\section*{Hydrogen adsorption at fixed electrode potential}

\paragraph{On what is counted.}
A cell of electrode surface carries $N$ adsorbed hydrogen atoms and faces an electrolyte at temperature $T$. Let $e>0$ be the elementary charge and let $Z$ be the number of electrons in the neutral bare cell. The neutral cell with $N$ hydrogen atoms then holds $Z+N$ electrons, since each atom brings one. If the cell holds $N_e$ electrons, its charge is
\begin{equation}
q=e\,(Z+N-N_e),
\label{eq:q}
\end{equation}
and the electrolyte carries $-q$. Positive $q$ means missing electrons. The free energy $F(N,N_e)$ of the cell is taken at fixed $T$ and at fixed chemical potentials of solvent and ions. The electrostatic potential deep in the solution is set to zero, and liquid junctions are taken to add no potential.

\paragraph{On ``the potential is the derivative of $G$''.}
The derivative of $F$ gives the electrochemical potential of the electrons, $\mu_e=(\partial F/\partial N_e)_N$. To turn it into a potential $U$ on the standard hydrogen (SHE) scale, one has to say where a removed electron goes. Let it go into the metal of the SHE, where its electrochemical potential is $\mu_e^{S}$. By definition of the scale,
\begin{equation}
\mu_e=\mu_e^{S}-eU .
\label{eq:mue}
\end{equation}
Cell and removed electrons together have the free energy
\begin{equation}
G(N,q)=F(N,N_e)+\frac{q}{e}\,\mu_e^{S}.
\label{eq:G}
\end{equation}
At fixed $N$, equation \eqref{eq:q} gives $dN_e=-dq/e$, so that
\begin{equation}
\left(\frac{\partial G}{\partial q}\right)_N=\frac{\mu_e^{S}-\mu_e}{e}=U .
\label{eq:U}
\end{equation}
Without the second term of \eqref{eq:G} the derivative would be $-\mu_e/e$, which differs from $U$ by a constant.

\paragraph{On the parabola.}
The premise is a capacitance $C_N>0$ that does not depend on charge, though it may depend on $N$. With $U_N$ for the potential of zero charge, this reads $U=U_N+q/C_N$. Integrating \eqref{eq:U} from charge $0$ to $q$ gives
\begin{equation}
G(N,q)=g_N+qU_N+\frac{q^2}{2C_N},
\label{eq:parabola}
\end{equation}
where $g_N=G(N,0)$ is the free energy of the neutral cell. The linear term is the work of moving charge between the SHE and an uncharged surface whose potential is already $U_N$.

\paragraph{On the minus sign after the Legendre transform.}
At fixed $U$ the charge adjusts so that $G-qU$ is stationary. The second derivative with respect to $q$ is $1/C_N>0$, so the stationary point is the minimum. It lies at
\begin{equation}
q_N(U)=C_N(U-U_N).
\label{eq:qU}
\end{equation}
Write $x=U-U_N$. Inserting $q=C_Nx$ gives
\begin{align}
\Omega_N(U)&=g_N+C_NxU_N+\tfrac12C_Nx^2-C_Nx\,(U_N+x)\nonumber\\
&=g_N-\tfrac12C_N(U-U_N)^2 .
\label{eq:Omega}
\end{align}
The double layer stores $+\tfrac12C_Nx^2$, while the source that holds the potential gives up $C_Nx^2$. The sum is negative, and $\Omega_N$ has its maximum at the potential of zero charge.

\paragraph{On the electron that arrives with the proton.}
The function $\Omega_N$ accounts for the charge $q$, but not yet for the electrons that keep the cell neutral. The thermodynamic potential of a cell open to electrons and protons is
\begin{equation}
\Phi_N=F-\mu_eN_e-N\mu_{\mathrm{H}^+}.
\label{eq:Phi}
\end{equation}
Put $N_e=Z+N-q/e$ and use \eqref{eq:G} for $F$. The terms with $q$ collect to $q(\mu_e-\mu_e^{S})/e=-qU$, hence
\begin{equation}
\Phi_N=\Omega_N(U)-\mu_e(Z+N)-N\mu_{\mathrm{H}^+}.
\label{eq:Phi2}
\end{equation}
For $\mathrm{H}^++e^-+{*}\rightarrow\mathrm{H}^*$ in a cell that goes from $N=0$ to $N=1$, this gives
\begin{equation}
\Delta\Omega_{\mathrm{ads}}=\Phi_1-\Phi_0=\Omega_1-\Omega_0-(\mu_{\mathrm{H}^+}+\mu_e).
\label{eq:diff}
\end{equation}

\paragraph{On replacing the pair by hydrogen gas.}
Let $\mathrm{pH}=-\log_{10}a_{\mathrm{H}^+}$, with $a_{\mathrm{H}^+}$ the proton activity. Then $\mu_{\mathrm{H}^+}=\mu^\circ_{\mathrm{H}^+}-es\,\mathrm{pH}$ with
\begin{equation}
s=\frac{k_BT\ln 10}{e}.
\label{eq:s}
\end{equation}
Equilibrium in the SHE means $\mu^\circ_{\mathrm{H}^+}+\mu_e^{S}=\tfrac12\mu_{\mathrm{H}_2}$, with the gas in its standard state at $T$. Together with \eqref{eq:mue},
\begin{equation}
\mu_{\mathrm{H}^+}+\mu_e=\tfrac12\mu_{\mathrm{H}_2}-eU_R,\qquad U_R=U+s\,\mathrm{pH}.
\label{eq:RHE}
\end{equation}
The combination $U_R$ is the potential on the reversible hydrogen (RHE) scale, because the pair is in equilibrium with the standard gas at $U_R=0$.

\paragraph{On the corrected adsorption energy.}
Let $\Delta G^\circ=g_1-g_0-\tfrac12\mu_{\mathrm{H}_2}$ be the adsorption free energy on neutral surfaces. Inserting \eqref{eq:Omega} and \eqref{eq:RHE} into \eqref{eq:diff} yields
\begin{align}
\Delta\Omega_{\mathrm{ads}}&=\Delta G_{\mathrm{CHE}}-K(U),\qquad
\Delta G_{\mathrm{CHE}}=\Delta G^\circ+eU_R,\label{eq:main}\\
K(U)&=\tfrac12\left[C_1(U-U_1)^2-C_0(U-U_0)^2\right].\label{eq:K}
\end{align}
The first part is the computational hydrogen electrode (CHE). Two potential scales stand in one formula: the CHE part contains $U_R$, while $K$ contains $U$, because $U_0$ and $U_1$ are fixed on the SHE scale. That $g_N$, $U_N$ and $C_N$ do not depend on pH is a further premise from here on.

\paragraph{On the charge that is not an integer.}
At fixed $U$, equation \eqref{eq:q} says that adsorption of one hydrogen atom draws
\begin{equation}
n=1-\frac{\Delta q}{e},\qquad \Delta q=C_1(U-U_1)-C_0(U-U_0)
\label{eq:n}
\end{equation}
electrons from the circuit. Here $n$ is the electrosorption valency, counted positive for electrons taken up. The same number is the slope of the adsorption energy at fixed pH, for \eqref{eq:main} gives
\begin{equation}
\left(\frac{\partial\Delta\Omega_{\mathrm{ads}}}{\partial U}\right)_{\mathrm{pH}}=e-\Delta q=en .
\label{eq:slope}
\end{equation}

\paragraph{On the differential valency.}
In a cell with many sites, let $N$ vary continuously and let $C$ and $U_{\mathrm{pzc}}$ be smooth functions of it. Then $q=C(U-U_{\mathrm{pzc}})$, and the product rule at fixed $U$ gives
\begin{equation}
\left(\frac{\partial q}{\partial N}\right)_U=\frac{dC}{dN}(U-U_{\mathrm{pzc}})-C\,\frac{dU_{\mathrm{pzc}}}{dN}.
\label{eq:dqdN}
\end{equation}
The number of electrons drawn per added atom is $1-(\partial q/\partial N)_U/e$. At $U=U_{\mathrm{pzc}}$ the first term vanishes but the second stays. An uncharged starting surface therefore does not ensure an integer: if the adsorbate moves the potential of zero charge, charge must flow to keep $U$ in place.

\paragraph{On fixed charge against fixed potential.}
Completing the square in \eqref{eq:parabola} gives $G(1,q)-qU=\Omega_1+(q-q_1)^2/(2C_1)$. Take $q=q_0(U)$, the charge before adsorption, and subtract $G(0,q_0)-q_0U=\Omega_0$:
\begin{equation}
G(1,q_0)-G(0,q_0)=\Omega_1-\Omega_0+\frac{(\Delta q)^2}{2C_1}.
\label{eq:fixedq}
\end{equation}
A finite step at fixed charge thus costs at least as much as the step at fixed potential. For an infinitesimal step the two agree. With $q=C(U-U_{\mathrm{pzc}})$ inserted after the derivative is taken,
\begin{align}
\left(\frac{\partial G}{\partial N}\right)_q
&=\frac{dg}{dN}+q\frac{dU_{\mathrm{pzc}}}{dN}-\frac{q^2}{2C^2}\frac{dC}{dN}\nonumber\\
&=\frac{dg}{dN}+C(U-U_{\mathrm{pzc}})\frac{dU_{\mathrm{pzc}}}{dN}-\frac12(U-U_{\mathrm{pzc}})^2\frac{dC}{dN}
=\left(\frac{\partial\Omega}{\partial N}\right)_U .
\label{eq:small}
\end{align}

\paragraph{On the dipole hidden in the formula.}
Let $C_0=C_1=C$ and $\bar U=\tfrac12(U_0+U_1)$. The squares in \eqref{eq:K} cancel and leave
\begin{equation}
-K(U)=C\,(U_1-U_0)(U-\bar U).
\label{eq:linear}
\end{equation}
Model the double layer as a gap of area $A$, thickness $d$ and permittivity $\varepsilon$, so that $C=\varepsilon A/d$. Let the adsorbate add a sheet inside the gap with dipole moment $p$ per cell, positive when its positive end points to the solution. The sheet lowers the metal potential at zero charge by $p/(\varepsilon A)$, hence $U_1-U_0=-p/(\varepsilon A)$ and
\begin{equation}
-K(U)=-p\,\frac{U-\bar U}{d},\qquad n=1-\frac{p}{ed}.
\label{eq:dipole}
\end{equation}
This is the energy of a dipole in a field. The field is the mean of $q_0/(\varepsilon A)=(U-U_0)/d$ and $q_1/(\varepsilon A)=(U-U_1)/d$, the fields of the metal charge before and after adsorption.

\paragraph{On the pH shift that remains on the RHE scale.}
Consider two ordered phases, the bare surface and the surface with one atom per cell, with no phase between them. They coexist where $\Delta\Omega_{\mathrm{ads}}=0$. For $n>0$ the slope \eqref{eq:slope} is positive, so the covered phase is the stable one below the coexistence potential. Along the coexistence line the total differential of \eqref{eq:main} vanishes:
\begin{equation}
e\,dU_R-\Delta q\,dU=0,\qquad dU=dU_R-s\,d\mathrm{pH}.
\label{eq:line}
\end{equation}
Eliminating $dU$ and using $\Delta q=e(1-n)$ gives
\begin{equation}
\frac{dU_R}{d\mathrm{pH}}=-s\,\frac{1-n}{n},\qquad
\frac{dU}{d\mathrm{pH}}=-\frac{s}{n}.
\label{eq:pHslope}
\end{equation}
On the RHE scale the line is flat where $n=1$. For $0<n<1$ it falls with pH, and for $n>1$ it rises.

\paragraph{On which root to take.}
Define $\Delta C=C_1-C_0$, $B=C_1U_1-C_0U_0$, $D=C_1U_1^2-C_0U_0^2$ and $h=\Delta G^\circ+es\,\mathrm{pH}-\tfrac12D$. The condition $\Delta\Omega_{\mathrm{ads}}=0$ becomes
\begin{equation}
\tfrac12\Delta C\,U^2-(e+B)\,U-h=0 .
\label{eq:quad}
\end{equation}
Since $\Delta q=\Delta C\,U-B$, the valency obeys $en=e+B-\Delta C\,U$. At a root of \eqref{eq:quad} this equals plus or minus the square root of the discriminant. The branch with $n>0$ is
\begin{equation}
en=\sqrt{(e+B)^2+2\Delta C\,h},\qquad
U=-\frac{2h}{e+B+en}.
\label{eq:root}
\end{equation}
The second form follows from $U=(e+B-en)/\Delta C$ on multiplying numerator and denominator by $e+B+en$. For $e+B>0$ it stays regular as $\Delta C\to0$.

\paragraph{On the size of the shift: a model of H on Pt(111).}
Take one surface site as the cell, with one hydrogen atom per site in the covered phase, at $T=298$ K. The work function of Pt(111) is 5.91 eV (compiled value, Tran 2019). The other material parameters are assumed. The solvent lowers the work function by an assumed $w=1.2$ eV, and the absolute potential of the SHE is an assumed $U_{\mathrm{abs}}=4.4$ V. An uncharged bare surface then has
\begin{equation}
U_0=\frac{W-w}{e}-U_{\mathrm{abs}}=0.31\ \mathrm{V}.
\label{eq:U0}
\end{equation}
Hydrogen is assumed to lower the potential of zero charge by 0.3 V, which gives $U_1=0.01$ V. The assumed site area is 0.07 nm$^2$, and the assumed capacitances per area are 0.20 F\,m$^{-2}$ for the bare and 0.15 F\,m$^{-2}$ for the covered surface. Per site this makes $C_0/e=0.0874$ V$^{-1}$ and $C_1/e=0.0655$ V$^{-1}$. On neutral surfaces adsorption is assumed to release 0.2 eV, so $\Delta G^\circ$ is minus this value.

Equations \eqref{eq:root}, \eqref{eq:RHE} and \eqref{eq:K} give the coexistence data:

\begin{center}
\begin{tabular}{lcc}
\hline
 & pH 1 & pH 13\\
\hline
$U$ (V, SHE) & 0.140 & -0.592\\
$U_R$ (V, RHE) & 0.199 & 0.176\\
$n$ & 0.977 & 0.961\\
$-K$ (meV) & 0.7 & 23.7\\
\hline
\end{tabular}
\end{center}

The CHE part alone would put coexistence at $U_R=-\Delta G^\circ/e=0.200$ V for both pH values. With the capacitive terms, the potential on the RHE scale changes by
\begin{equation}
U_R(\mathrm{pH}\ 13)-U_R(\mathrm{pH}\ 1)=-23.0\ \mathrm{mV}.
\label{eq:shift}
\end{equation}
The sign follows from \eqref{eq:pHslope}, since $n$ lies between 0 and 1 at both ends and, by \eqref{eq:root}, varies monotonically between them. On the SHE scale the mean slope is -61.0 mV per pH unit, steeper than the value $-s=-59.1$ mV of a one-electron step. These shifts belong to the model with its assumed parameters.

pH is varied from 1 to 13 in the plot of the coexistence potential $U_R$, with $T=298$ K and with $\Delta G^\circ$, $U_0$, $U_1$, $C_0$ and $C_1$ held at the values above. With the capacitive terms the curve lies below the constant CHE value and falls more and more steeply, so the gap between the two widens towards high pH.

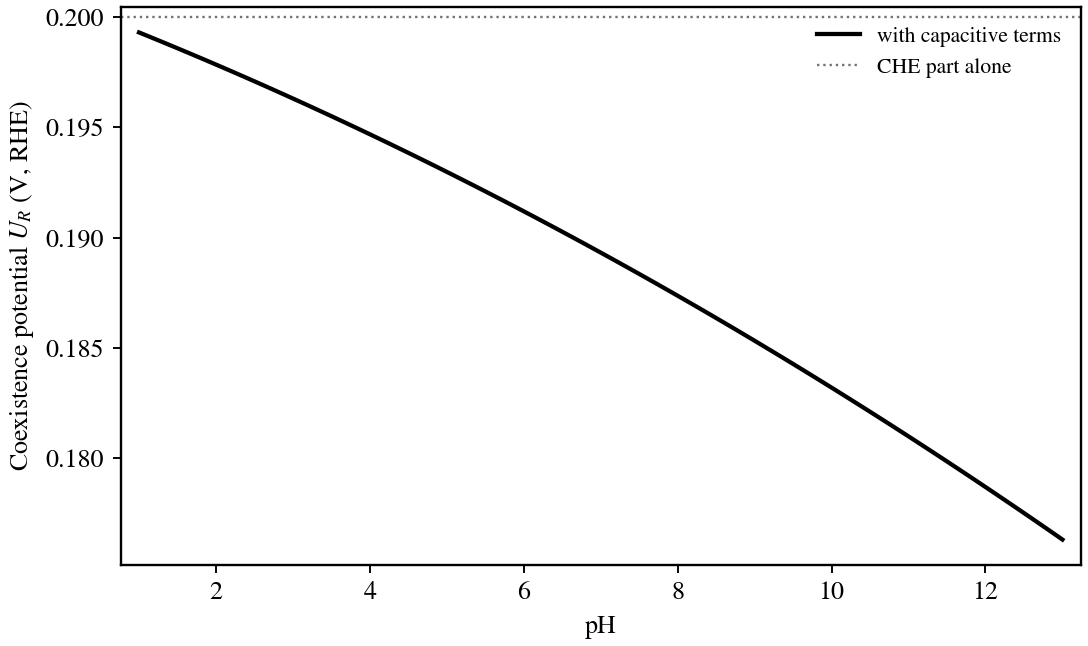

